## How much does a Thomson-scattering probe heat a tin plasma?

I probe a Sn plasma with electron temperature $T_0$ = 30 eV and density $n_e$ = 10¹⁹ cm⁻³. A pulse of energy $E$ = 10 mJ at $\lambda$ = 532 nm uniformly fills a focal spot of radius $r$ = 50 µm. Without conduction, how far does the temperature rise, and what pulse energy keeps the rise below 5 %?

## Answer

Use SI formulas with $T$ in energy units. Take Maxwellian electrons that keep all the absorbed energy, at fixed density. The numbers belong to a model with an assumed fixed ion charge $Z$ = 10 and an assumed constant Coulomb logarithm $\ln\Lambda$ = 2.

For a weak field of frequency $\omega=2\pi c/\lambda$, the inverse-bremsstrahlung intensity absorption coefficient is

$$k_{ib}=\frac{\nu}{c}\frac{n_e}{n_c},\qquad n_c=\frac{\varepsilon_0m_e\omega^2}{e^2},\qquad \nu=\frac{4\sqrt{2\pi}}{3}\frac{Zn_ee^4\ln\Lambda}{(4\pi\varepsilon_0)^2m_e^{1/2}T^{3/2}}.$$

This requires $n_e/n_c$, $\nu/\omega$ and $\hbar\omega/T$ to be small; at $T_0$ they are 0.0025, 0.0010 and 0.078. The initial coefficient is $k_0$ = 30.0 m⁻¹.

### A wrong attempt

**This calculation is wrong.** Write the deposited energy density as

$$u=k_0E. \tag{W1}$$

Equating it to $\tfrac32n_e\Delta T$ gives

$$\frac{\Delta T}{T_0}=\frac{2k_0E}{3n_eT_0}. \tag{W2}$$

Inserting SI numbers yields 4.15 × 10⁻⁹, and the false conclusion that pulses up to 120 kJ are acceptable.

### The symptom

Redo (W2) with lengths in centimetres and it yields 4.15 × 10⁻⁵. A temperature ratio cannot depend on the length unit: the right side of (W2) is an area. The spot radius is also missing, so focusing the same pulse onto fewer electrons would heat them no more.

### The faulty line

The fault is (W1), where $k_0E$ is energy absorbed per unit *length*. A thin slice $dz$ absorbs $k_0E\,dz$ in a volume $A\,dz$, with $A=\pi r^2$. At constant absorption coefficient, therefore,

$$u=k_0F,\qquad F=E/A,$$

where $F$ is the fluence.

### The mended derivation

With intensity $I(t)$ and $F=\int I\,dt$, the electron energy balance is

$$\frac32n_e\frac{dT}{dt}=k_0\left(\frac{T_0}{T}\right)^{3/2}I(t).$$

Multiplying by $(T/T_0)^{3/2}$ and integrating over the pulse gives

$$\frac{\Delta T}{T_0}=\left(1+\frac52x\right)^{2/5}-1,\qquad x=\frac{2k_0F}{3n_eT_0}.$$

For $x\ll1$ this becomes

$$\boxed{\frac{\Delta T}{T_0}\simeq\frac{2k_0F}{3n_eT_0}=\frac{\sqrt{2\pi}\,e^6\ln\Lambda}{72\pi^4\varepsilon_0^3m_e^{3/2}c^3}\,\frac{Zn_e\lambda^2F}{T_0^{5/2}}}$$

Setting the integrated rise equal to a tolerance $\delta$ gives the heating limit

$$F_{\max}=\frac{3n_eT_0}{5k_0}\left[(1+\delta)^{5/2}-1\right],\qquad E_{\max}=AF_{\max}.$$

### The size of the error

Your spot has $A$ = 7.85 × 10⁻⁹ m², so $F$ = 127 J/cm² and $x$ = 0.529. Evaluating (W2) in SI numbers amounts to spreading the pulse over one square metre, which understates $x$ by the factor $(1\,\mathrm{m}^2)/A$ = 1.27 × 10⁸.

Absorption weakens as the electrons warm, so the integrated rise is below $x$: it is **40.1 %**, giving 42.0 eV at the end of the pulse.

The pulse energy $E$ is varied in the plot, which compares the integrated rise with the linear estimate $x$ for the same plasma, wavelength and spot radius of 50 µm. The two nearly coincide up to $E_{\max}$, where the integrated rise crosses the 5 % tolerance. At your 10 mJ they have already separated, and at higher energies the integrated rise bends toward $E^{2/5}$ growth while $x$ stays proportional to $E$.

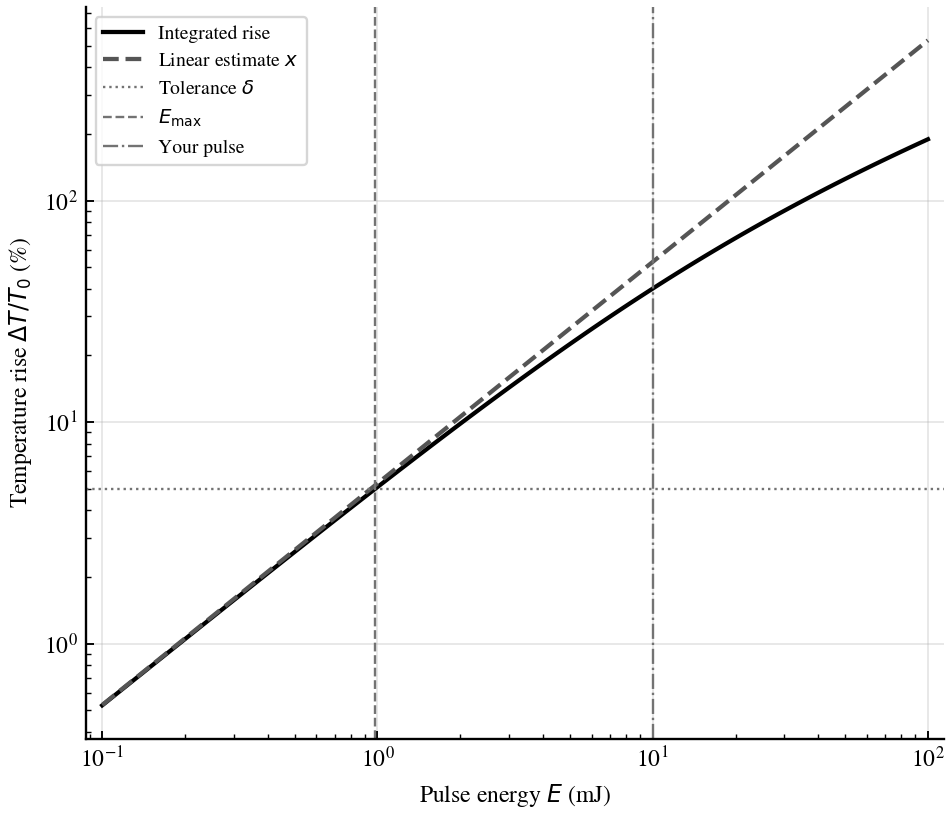

Your 5 % tolerance requires $F\le F_{\max}$ = 12.5 J/cm², or **at most 0.98 mJ** in this spot. The 10 mJ pulse exceeds that limit by a factor of 10.2.